INTRINSIC COERCIVE FIELD OF HOMOGENEOUS SWITCHING
A guided chain of problems

A uniformly polarised ferroelectric that opposes an applied field sits in a local minimum of its free energy. The intrinsic coercive field Ec is the field strength at which that minimum disappears. Cover each solution, commit to a prediction, then read on.

Premises and conventions (SI units)

The polarisation P is the component of the total polarisation along a fixed polar axis. It is uniform, and its transverse components are held at zero. E is the component of the macroscopic field inside the crystal along the same axis. Temperature and stress are fixed while E changes. The free energy density is

g(P, E) = ½αP² + ¼βP⁴ + (1/6)γP⁶ − EP.

The crystal starts at E = 0 in the state P = +Ps, where Ps > 0 is the spontaneous polarisation. The field is then made slowly more negative, and the crystal stays in its local minimum as long as this exists. Ec denotes a positive magnitude, so switching happens at E = −Ec.

PROBLEM 1. The starting state

Take γ = 0, α < 0 and β > 0, which is called the 2-4 potential. Find Ps and the susceptibility χ of the starting state, defined by ε₀χ = dP/dE at E = 0.

Predict: is the restoring slope dE/dP at Ps equal to |α|, or to some multiple of it?

Solution. A stationary state has ∂g/∂P = 0, which gives the equation of state

E = αP + βP³.

At E = 0 the nonzero solutions obey P² = −α/β, so

Ps = √(|α|/β).

The slope of the equation of state is dE/dP = α + 3βP². At Ps it equals −|α| + 3|α| = 2|α|. Therefore

1/(ε₀χ) = 2|α|.

The multiple is two. The slope is also ∂²g/∂P², and its positive value shows that the starting state is a minimum.

PROBLEM 2. The point where stability is lost

Keep the 2-4 potential and make E negative. At which polarisation Pc does the state stop being a minimum?

Predict: does P have to shrink to zero first?

Solution. A stationary state is a minimum while α + 3βP² > 0. Along the branch that starts at Ps, dP/dE = 1/(α + 3βP²) is positive, so P falls continuously as E is lowered. This continues until the curvature vanishes:

α + 3βPc² = 0, hence Pc = √(|α|/(3β)) = Ps/√3.

The state still carries the fraction 0.577 of its spontaneous polarisation when it loses stability. P does not reach zero first.

PROBLEM 3. The coercive field and the new state

Find Ec for the 2-4 potential, express it through Ps and χ, and find where the polarisation goes.

Predict: you know Pc and the equation of state. Which single substitution gives the field?

Solution. Insert Pc into E = αP + βP³ and use βPc² = |α|/3:

E(Pc) = −|α|Pc + (|α|/3)Pc = −(2/3)|α|Pc.

With Pc = √(|α|/(3β)) the magnitude is

Ec = (2/(3√3)) |α|^(3/2) / β^(1/2).

Since |α|^(1/2)/β^(1/2) = Ps and |α| = 1/(2ε₀χ), the same field reads

Ec = (2/(3√3)) |α| Ps = Ps/(3√3 ε₀χ).

For P > 0 the second derivative of E(P) is 6βP > 0, so −Ec is the lowest value of E(P) there. A field below −Ec therefore leaves no stationary state with P > 0.

Pause again: at E = −Ec, does the polarisation settle at −Ps?

At this field the energy gradient factorises:

∂g/∂P = αP + βP³ + Ec = β(P − Pc)²(P + 2Pc).

It is positive everywhere between −2Pc and Pc, so the energy falls all the way as P decreases from Pc to −2Pc. There the curvature is α + 12βPc² = 3|α| > 0, and the new state is a minimum. It lies at −2Ps/√3, which exceeds Ps in magnitude because the field now supports it.

PROBLEM 4. The approach to the transition

Let α = α₀(T − T₀), with α₀ > 0 and β > 0 independent of temperature, γ = 0 and T < T₀. How does Ec depend on temperature?

Predict: if the distance T₀ − T is halved, is Ec halved as well?

Solution. Only α carries the temperature, and |α| = α₀(T₀ − T). Hence

Ec = (2/(3√3)) α₀^(3/2) (T₀ − T)^(3/2) / β^(1/2).

The exponent is a sum of two parts: Ps contributes 1/2 and the inverse susceptibility contributes 1. Halving T₀ − T divides Ec by 2^(3/2) = 2.83, so the field drops by more than half. For this potential T₀ is the transition temperature Tc, because Ps goes continuously to zero there.

PROBLEM 5. Adding the sixth-order term

Now let γ > 0 and α < 0, with β of either sign. Find Ps, Pc and Ec.

Predict: which condition from Problem 2 survives, and what is added to it?

Solution. The equation of state becomes

E = αP + βP³ + γP⁵.

The condition of vanishing curvature survives with one more term:

α + 3βP² + 5γP⁴ = 0.

This is a quadratic equation for P². The product of its roots, α/(5γ), is negative, so exactly one root is positive:

Pc² = [−3β + √(9β² − 20αγ)]/(10γ).

The spontaneous polarisation follows in the same way from α + βP² + γP⁴ = 0:

Ps² = [−β + √(β² − 4αγ)]/(2γ).

For P > 0 the slope dE/dP is negative below Pc and positive above it. The curve E(P) thus starts from zero, falls to its minimum at Pc, and rises through zero at Ps. It follows that Pc < Ps and that Ec = −E(Pc) is positive.

To simplify Ec, eliminate α with the curvature condition, α = −3βPc² − 5γPc⁴:

Ec = −αPc − βPc³ − γPc⁵ = 2Pc³(β + 2γPc²).

Check the result against Problem 3: for γ = 0 it gives 2βPc³ = (2/3)|α|Pc, as before.

A reversed state is available too. E(P) is odd, so for P < −Pc it rises from −∞ to +Ec and takes the value −Ec once, at a point of positive slope.

PROBLEM 6. Can Ps and χ replace the three coefficients?

Suppose you know Ps and χ of a crystal with γ > 0 and α < 0. You insert them into Ps/(3√3 ε₀χ), the formula of the 2-4 potential. Is the result too large or too small?

Predict: both equations of state pass through zero at Ps with the same slope. Which one dips deeper between 0 and Ps?

Solution. Since E vanishes at Ps, α = −βPs² − γPs⁴, and the equation of state factorises:

E = P(P² − Ps²)[β + γ(P² + Ps²)].

Its slope at Ps is 1/(ε₀χ) = 2Ps²(β + 2γPs²), which is positive by Problem 5. The 2-4 curve with the same Ps and the same slope is

E₂₄ = P(P² − Ps²)(β + 2γPs²).

Divide one by the other:

E/E₂₄ = [β + γ(P² + Ps²)]/(β + 2γPs²).

For 0 < P < Ps both fields are negative, so the ratio is positive. It is also below 1, because γP² < γPs². The 2-4 curve is therefore deeper at each such P, including Pc, and its minimum is deeper as well. The shortcut gives too large a coercive field whenever γ > 0 and α < 0.

PROBLEM 7. Tetragonal BaTiO₃ at 300 K

Take the polar axis along the tetragonal c axis. Describe the crystal at this temperature by a model with the assumed coefficients

α = -5 × 10⁷ V m/C,
β = -2.5 × 10⁹ V m⁵/C³,
γ = 5 × 10¹⁰ V m⁹/C⁵.

Find Ec, compare it with the shortcut of Problem 6, and express the zero-field barrier to uniform reversal as an energy per unit cell.

Predict: β is negative here. Could you drop γ and use Problem 3?

Solution. You could not. With α and β both negative, α + 3βP² is negative for every P, so the truncated potential has no stable state. The sixth-order formulas are needed.

Step 1, the starting state. Problem 5 gives Ps = 0.256 C/m². The slope there is

α + 3βPs² + 5γPs⁴ = 5.27 × 10⁸ V m/C,

which corresponds to χ = 214.

Step 2, the loss of stability. The positive root of the curvature condition gives Pc = 0.189 C/m². The ratio Pc/Ps is 0.738, larger than the 1/√3 of the 2-4 potential.

Step 3, the field. Insert Pc:

Ec = 2Pc³(β + 2γPc²) = 143 kV/cm.

Step 4, the shortcut. The model's own Ps and χ give

Ps/(3√3 ε₀χ) = 259 kV/cm.

This is 1.81 times the coercive field of the model, on the side that Problem 6 predicts.

Step 4 is drawn here as two equations of state E(P) at 300 K: that of the model with its three assumed coefficients, and the 2-4 curve with the same Ps and χ. Both pass through zero at Ps with the same slope, but the 2-4 curve dips to −259 kV/cm, while the model reaches only −143 kV/cm, at a larger polarisation.

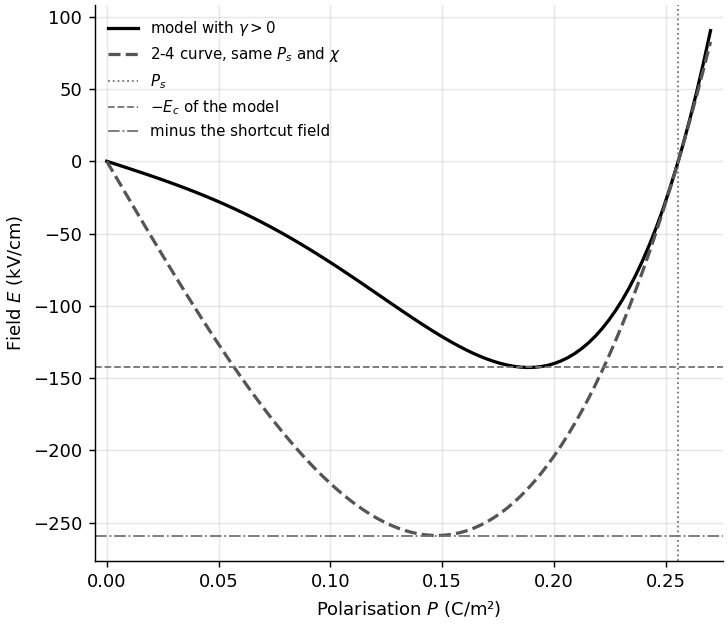

Step 5, the barrier. Before you calculate, predict where the top of the barrier lies at E = 0.

Between 0 and Ps the slope of g at E = 0 is αP + βP³ + γP⁵, which is negative. The energy thus falls from P = 0 to Ps, and by symmetry also from P = 0 to −Ps. The top lies at P = 0, and its height above the wells is

Δg = −(½αPs² + ¼βPs⁴ + (1/6)γPs⁶) = 1.98 J/cm³.

The compiled lattice constants of tetragonal BaTiO₃ at 300 K, listed by Wikipedia, are a = 3.994 Å and c = 4.034 Å. The cell volume is a²c = 64.4 Å³, so the barrier amounts to 0.794 meV per unit cell.

This energy is counted per cell of a crystal that reverses uniformly, so the total barrier grows in proportion to the number of cells. At E = −Ec the barrier that holds the opposed state has vanished.

The result for the model is Ec = 143 kV/cm. It rests on the three assumed coefficients, on uniform polarisation and on reversal along the fixed c axis.